# The Brueckner determinant: comments on maximum overlap and the BCCD condition

**Conventions.** The spin orbitals form a finite orthonormal set. In the normalised $N$-electron determinant $|B\rangle$ the orbitals $i,j,k,l$ are occupied and $a,b,c,d$ are empty. The Hamiltonian is
$$H=\sum_{pq}h_{pq}a_p^\dagger a_q+\tfrac14\sum_{pqrs}\langle pq||rs\rangle a_p^\dagger a_q^\dagger a_s a_r ,$$
with $\langle pq||rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$; the first electron sits in $p$ and $r$. The Fock matrix of $B$ is $f_{pq}=h_{pq}+\sum_k\langle pk||qk\rangle$. Excited determinants are
$$|\Phi_i^a\rangle=a_a^\dagger a_i|B\rangle,\qquad |\Phi_{ij}^{ab}\rangle=a_a^\dagger a_b^\dagger a_j a_i|B\rangle ,$$
and so on for higher ranks. The state $\Psi$ is a normalised eigenstate of $H$ in the space of all determinants of the set, with coefficients $c_0=\langle B|\Psi\rangle$, $c_i^a=\langle\Phi_i^a|\Psi\rangle$, $c_{ij}^{ab}=\langle\Phi_{ij}^{ab}|\Psi\rangle$.

## Comment 1, on "stationary overlap, hence no singles"

The step hides the norm of the varied determinant, which also changes.

**Problem 1.** By Thouless's theorem, every determinant not orthogonal to $B$ is, up to a factor, $|D\rangle=e^{\kappa}|B\rangle$ with $\kappa=\sum_{ai}\kappa_{ai}a_a^\dagger a_i$. Let
$$P(\kappa)=\frac{|\langle D|\Psi\rangle|^2}{\langle D|D\rangle},\qquad c_0\neq0 .$$
Show that $P$ is stationary at $\kappa=0$ if and only if every $c_i^a$ vanishes. Show also that a determinant of maximum overlap exists.

**Solution.** The exponential replaces each occupied orbital $\varphi_i$ by $\varphi_i+\sum_a\kappa_{ai}\varphi_a$. The overlaps of the new orbitals are $\delta_{ij}+(\kappa^\dagger\kappa)_{ij}$, so
$$\langle D|D\rangle=\det(1+\kappa^\dagger\kappa)=1+\sum_{ai}|\kappa_{ai}|^2+O(\kappa^4).$$
The norm has no first-order term. The numerator has one:
$$\langle D|\Psi\rangle=c_0+\sum_{ai}\kappa_{ai}^*c_i^a+O(\kappa^2).$$
Therefore
$$\ln\frac{P(\kappa)}{|c_0|^2}=2\,\mathrm{Re}\sum_{ai}\kappa_{ai}^*\frac{c_i^a}{c_0}+O(\kappa^2).$$
A real $\kappa_{ai}$ tests the real part of $c_i^a/c_0$, and an imaginary one tests its imaginary part. The first-order term vanishes for all $\kappa$ exactly when all $c_i^a=0$.

For existence, the normalised determinants of a finite orbital set form a compact set, and the overlap is continuous on it. The maximum is therefore attained. It is not zero, because the determinants span the space that contains $\Psi$. The maximising determinant thus has $c_0\neq0$, and its singles coefficients vanish.

## Comment 2, on "stationary" and "maximum"

Vanishing singles are a first-order statement. The doubles enter at second order.

**Problem 2.** Let all $c_i^a=0$ and define the matrix $\tau_{ai,bj}=c_{ij}^{ab}/c_0$. Find a condition on $\tau$ that makes $B$ a strict local maximum of $P$, and one that excludes a maximum.

**Solution.** The second-order part of $e^\kappa$ is
$$\tfrac12\kappa^2|B\rangle=\tfrac12\sum_{aibj}\kappa_{ai}\kappa_{bj}|\Phi_{ij}^{ab}\rangle ,$$
since $a_a^\dagger a_i a_b^\dagger a_j=a_a^\dagger a_b^\dagger a_j a_i$. Collect $\kappa_{ai}$ into a vector. The numerator and the norm then give
$$\ln\frac{P(\kappa)}{|c_0|^2}=\mathrm{Re}\left(\kappa^\dagger\tau\kappa^*\right)-\kappa^\dagger\kappa+O(\kappa^3).$$
Exchanging the pairs $(a,i)$ and $(b,j)$ leaves $c_{ij}^{ab}$ unchanged, so $\tau$ is symmetric. Let $\sigma$ be its largest singular value. Then $|\kappa^\dagger\tau\kappa^*|\le\sigma\,\kappa^\dagger\kappa$. The Takagi factorisation $\tau=U\Sigma U^{T}$ shows that the bound is reached, with a positive value, when $\kappa$ is the column of $U$ that belongs to $\sigma$.

If $\sigma<1$, every small rotation lowers the overlap, and $B$ is a strict local maximum. If $\sigma>1$, some rotation raises it, and $B$ is no maximum although its singles vanish.

## Comment 3, on "no singles, hence $T_1=0$"

The coefficients $c$ belong to a linear expansion and the amplitudes $t$ to an exponential. The two must be connected before the condition can enter coupled-cluster theory.

**Problem 3.** Write $\Psi/c_0=e^{T}|B\rangle$ with $T=T_1+T_2+\dots+T_N$ and
$$T_2=\tfrac14\sum_{ijab}t_{ij}^{ab}\,a_a^\dagger a_b^\dagger a_j a_i .$$
Show that the Brueckner condition is $T_1=0$, and find which parts of $T$ enter the Schrödinger equation projected on $\Phi_i^a$.

**Solution.** Each $T_n$ raises the excitation rank by $n$. The rank-one part of $e^T|B\rangle$ is therefore $T_1|B\rangle$ alone, which gives $t_i^a=c_i^a/c_0$. All singles coefficients vanish if and only if $T_1=0$.

With $T_1=0$ the expansion by rank is
$$e^T|B\rangle=\left(1+T_2+T_3+\text{rank four and higher}\right)|B\rangle .$$
The Hamiltonian contains one- and two-body operators, so it connects $\Phi_i^a$ with determinants up to rank three. The energy term $E\langle\Phi_i^a|e^T|B\rangle$ is zero because the state has no singles. What remains is
$$\langle\Phi_i^a|H(1+T_2+T_3)|B\rangle=0 .$$
This is the condition for the eigenstate $\Psi$. Brueckner coupled cluster with doubles (BCCD) sets $T=T_2$ and requires
$$\langle\Phi_i^a|e^{-T_2}He^{T_2}|B\rangle=0,\qquad\langle\Phi_{ij}^{ab}|e^{-T_2}He^{T_2}|B\rangle=0 .$$
In the first equation $\langle\Phi_i^a|T_2=0$, because $T_2$ creates no state of rank one from a state of rank zero or more. The left exponential drops out, and the BCCD singles condition is $\langle\Phi_i^a|H(1+T_2)|B\rangle=0$.

## Comment 4, on the free sums in the singles condition

A direct evaluation yields restricted sums and extra two-electron terms. The compact formula has neither, and the reason is worth a full count.

**Problem 4.** Derive
$$f_{ai}+\sum_{kc}f_{kc}t_{ik}^{ac}+\tfrac12\sum_{kcd}\langle ak||cd\rangle t_{ik}^{cd}-\tfrac12\sum_{klc}\langle kl||ic\rangle t_{kl}^{ac}=0 ,$$
the BCCD energy, and the triples term that $\Psi$ itself would add.

**Solution.** The first term is $\langle\Phi_i^a|H|B\rangle=f_{ai}$. For the rest, take $|D\rangle=|\Phi_i^a\rangle$ as a new reference and apply the Slater–Condon rules to it. A double excitation couples to $D$ in three cases.

*It contains both $i$ and $a$.* Moving $a_a^\dagger$ past two operators gives $|\Phi_{ik}^{ac}\rangle=a_c^\dagger a_k|D\rangle$. The matrix element is the Fock element of $D$, in which $a$ has replaced $i$:
$$f_{kc}-\langle ki||ci\rangle+\langle ka||ca\rangle .$$

*It contains $i$ but not $a$.* Here $|\Phi_{ik}^{cd}\rangle=a_c^\dagger a_d^\dagger a_k a_a|D\rangle$, with matrix element $\langle ak||cd\rangle$ for $c,d\neq a$.

*It contains $a$ but not $i$.* Here $|\Phi_{kl}^{ac}\rangle=a_c^\dagger a_i^\dagger a_l a_k|D\rangle$, with matrix element $\langle kl||ci\rangle=-\langle kl||ic\rangle$ for $k,l\neq i$. This is the origin of the minus sign.

Now lift the restrictions. In $\frac12\sum_{kcd}\langle ak||cd\rangle t_{ik}^{cd}$ the terms with $c=a$ and those with $d=a$ are equal, and together they give
$$\sum_{kc}\langle ak||ac\rangle t_{ik}^{ac}=\sum_{kc}\langle ka||ca\rangle t_{ik}^{ac}.$$
In $-\frac12\sum_{klc}\langle kl||ic\rangle t_{kl}^{ac}$ the terms with $k=i$ or $l=i$ give $-\sum_{kc}\langle ki||ci\rangle t_{ik}^{ac}$. These are precisely the two extra terms of the first case. The free sums absorb them, and the stated condition follows.

The energy is the projection on $B$:
$$E_{\rm BCCD}=\langle B|He^{T_2}|B\rangle=\langle B|H|B\rangle+\tfrac14\sum_{ijab}\langle ij||ab\rangle t_{ij}^{ab}.$$

For $\Psi$ itself, a triple couples to $D$ if it contains both $i$ and $a$; otherwise it differs from $D$ in at least three orbitals. Since $|\Phi_{ikl}^{acd}\rangle=a_c^\dagger a_d^\dagger a_l a_k|D\rangle$, the left side gains
$$\tfrac14\sum_{klcd}\langle kl||cd\rangle t_{ikl}^{acd}.$$

## Comment 5, on whose overlap BCCD makes stationary

**Problem 5.** Identify the state with which the BCCD determinant has stationary overlap. Show that for $N=2$ this state is an eigenstate of $H$ in the given orbital set.

**Solution.** The BCCD state $e^{T_2}|B\rangle$ contains no singles, and its coefficient on $B$ is one. The argument of Problem 1 used no property of $\Psi$ beyond $c_0\neq0$. The BCCD determinant therefore has stationary overlap with the BCCD state. The triples term derived above separates its condition from that of $\Psi$.

For two electrons there are no triples. The vector $e^{-T_2}He^{T_2}|B\rangle$ has components on $B$, on singles and on doubles. The BCCD equations remove the last two, so
$$e^{-T_2}He^{T_2}|B\rangle=E\,|B\rangle\quad\Rightarrow\quad He^{T_2}|B\rangle=E\,e^{T_2}|B\rangle .$$
The BCCD state is then an eigenstate in the full determinant space.

## Comment 6, on the second solution

**Problem 6.** Two electrons occupy the real orbital $\varphi_1$ with opposite spins, and $\varphi_2$ is empty. Write $(pq|rs)$ for the repulsion of the densities $\varphi_p\varphi_q$ and $\varphi_r\varphi_s$, mark spin down by a bar, and let $t=t_{1\bar1}^{2\bar2}$. Reduce the BCCD equations, show that they have a partner solution, and find which solution has the maximum overlap.

**Solution.** Take $i=1$, $a=2$ with spin up. The four terms become
$$f_{21}=h_{12}+(11|12),\quad f_{12}\,t,\quad (22|12)\,t,\quad -(11|12)\,t .$$
The last contribution cancels the repulsion part of $f_{12}t$, which leaves
$$h_{12}+(11|12)+t\left[h_{12}+(22|12)\right]=0. \qquad\text{(S)}$$
Let $H_{11}=2h_{11}+(11|11)$, $H_{22}=2h_{22}+(22|22)$ and $K=(12|12)$. The energy is $E=H_{11}+Kt$. The doubles equation reads $K+H_{22}t=Et$, or
$$K+\Delta\,t-Kt^2=0,\qquad \Delta=H_{22}-H_{11}. \qquad\text{(D)}$$
Its root of lower energy is
$$t=-\frac{K}{\delta+\sqrt{\delta^2+K^2}},\qquad \delta=\tfrac12\Delta .$$

Now exchange the roles of $\varphi_1$ and $\varphi_2$ and replace $t$ by $1/t$, for $t\neq0$. Equation (S) is merely divided by $t$. Equation (D) divided by $t$ gives $H_{22}+K/t=H_{11}+Kt$, so the energy is the same. Both determinants, $|1\bar1\rangle$ and $|2\bar2\rangle$, satisfy the BCCD equations for one and the same state
$$\Psi=c_0\left(|1\bar1\rangle+t\,|2\bar2\rangle\right).$$

The overlap separates them. The nonzero elements of $\tau$ are $\pm t$, and all its singular values equal $|t|$. By Problem 2, $|1\bar1\rangle$ is a strict local maximum if $|t|<1$. For the partner the singular values are $1/|t|>1$, so it is no maximum.

The maximum is also global. Let $x,y$ be any two orthonormal spin orbitals. The overlap of their determinant with $\Psi$ has, up to complex conjugation, the modulus
$$|c_0|\left|x_1y_{\bar1}-x_{\bar1}y_1+t\,(x_2y_{\bar2}-x_{\bar2}y_2)\right| .$$
For $|t|<1$ the Cauchy–Schwarz inequality bounds this by $|c_0|$, which is the value for $|1\bar1\rangle$.

## Comment 7, on the integrals for Li$^+$

**Problem 7.** Treat Li$^+$ as two nonrelativistic electrons around a fixed point charge $Z=$ 3, in atomic units. The basis is $s_\zeta(r)=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ with two exponents. Find all integrals in closed form.

**Solution.** For exponents $p$ and $q$ the radial integral $\int_0^\infty r^2e^{-(p+q)r}dr=2/(p+q)^3$ gives the overlap
$$S_{pq}=\frac{8(pq)^{3/2}}{(p+q)^3}.$$
The kinetic integral is half the integral of $\nabla s_p\cdot\nabla s_q=pq\,s_ps_q$, and the mean of $1/r$ is $S_{pq}(p+q)/2$. Hence
$$h_{pq}=\tfrac12S_{pq}\left[pq-Z(p+q)\right].$$
For the repulsion, the charge density $e^{-\beta r}$ has the potential
$$V(r)=\frac{8\pi}{\beta^3r}\left[1-e^{-\beta r}\left(1+\tfrac{\beta r}{2}\right)\right].$$
Integrate it against $e^{-\alpha r}$ and restore the normalisation factors. With $\alpha=p+q$ and $\beta=u+v$,
$$(pq|uv)=32\,(pquv)^{3/2}\,\frac{\alpha^2+3\alpha\beta+\beta^2}{\alpha^2\beta^2(\alpha+\beta)^3}.$$
For four equal exponents this gives $5\zeta/8$.

## Comment 8, on Li$^+$ with numbers

**Problem 8.** Take the assumed exponents $p=$ 2.5 and $q=$ 4.5 in inverse Bohr radii. Find the Brueckner determinant from the BCCD equations, confirm it by full configuration interaction, and compare it with the Hartree–Fock determinant.

**Solution.** Orthonormalise the basis by
$$e_1=s_p,\qquad e_2=\frac{s_q-S_{pq}s_p}{\sqrt{1-S_{pq}^2}},$$
and rotate:
$$\varphi_1=\cos\theta\,e_1+\sin\theta\,e_2,\qquad \varphi_2=-\sin\theta\,e_1+\cos\theta\,e_2 .$$
Here $S_{pq}=$ 0.8801. For each $\theta$, equation (D) supplies $t$; equation (S) then fixes $\theta$. The solution is $\theta_B=$ 0.052576 rad with $t=$ −0.02763, and the energy is $E_{\rm BCCD}=$ -7.248192 hartree.

*Check by full configuration interaction.* The singlet space is spanned by $e_1e_1$, $(e_1e_2+e_2e_1)/\sqrt2$ and $e_2e_2$. With all integrals over $e_1,e_2$, the matrix is
$$\begin{pmatrix}H_{11}&\sqrt2[h_{12}+(11|12)]&K\\ \cdot&h_{11}+h_{22}+(11|22)+K&\sqrt2[h_{12}+(22|12)]\\ \cdot&\cdot&H_{22}\end{pmatrix},$$
where dots stand for the symmetric elements. Its lowest eigenvalue is -7.248192 hartree, in agreement with BCCD as Problem 5 requires. Let the eigenvector be $(C_0,C_s,C_2)$. The coefficient of the singly excited configuration vanishes after a rotation by
$$\tan2\theta=\frac{\sqrt2\,C_s}{C_0-C_2},$$
which gives $\theta=$ 0.052576 rad, the Brueckner angle again.

*Comparison.* The Hartree–Fock determinant satisfies $f_{21}=0$ instead of (S). The squared overlap of a closed-shell determinant with the normalised eigenvector is
$$P=\left(C_0\cos^2\theta+\sqrt2\,C_s\sin\theta\cos\theta+C_2\sin^2\theta\right)^2 .$$

| Quantity | Hartree–Fock | Brueckner |
|---|---|---|
| $\theta$ in rad | 0.051930 | 0.052576 |
| $f_{21}$ in hartree | zero | 0.00579 |
| Energy of the determinant in hartree | -7.235682 | -7.235675 |
| $1-P$ | 7.6374 × 10⁻⁴ | 7.6288 × 10⁻⁴ |

The Brueckner determinant lies 7.49 × 10⁻⁶ hartree above the Hartree–Fock one, while its squared overlap is larger by 8.58 × 10⁻⁷. Its missing weight is $t^2/(1+t^2)$, the share of $|2\bar2\rangle$. Since $|t|<1$, Problem 6 identifies it as the determinant of globally maximum overlap with the ground singlet of this two-function model. Its Fock element $f_{21}=-t\,[h_{12}+(22|12)]$ is not zero: the coupling of the single excitation to the reference is cancelled by its coupling to the double excitation.

Equation (S) fixes $\theta$ through this cancellation, with $t$ taken from (D) at each angle. The two couplings and their sum are plotted against $\theta$ for $Z=$ 3 and the fixed exponents $p=$ 2.5 and $q=$ 4.5 in inverse Bohr radii. The Fock element $f_{21}$ crosses zero at the Hartree–Fock angle, whereas the sum does so at the slightly larger Brueckner angle, where the two couplings are equal and opposite.

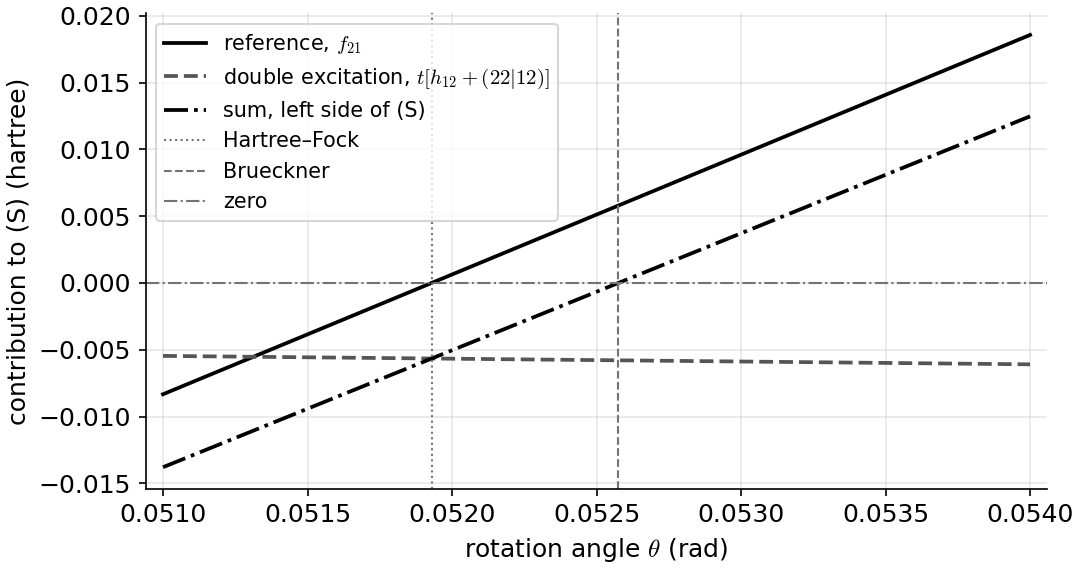

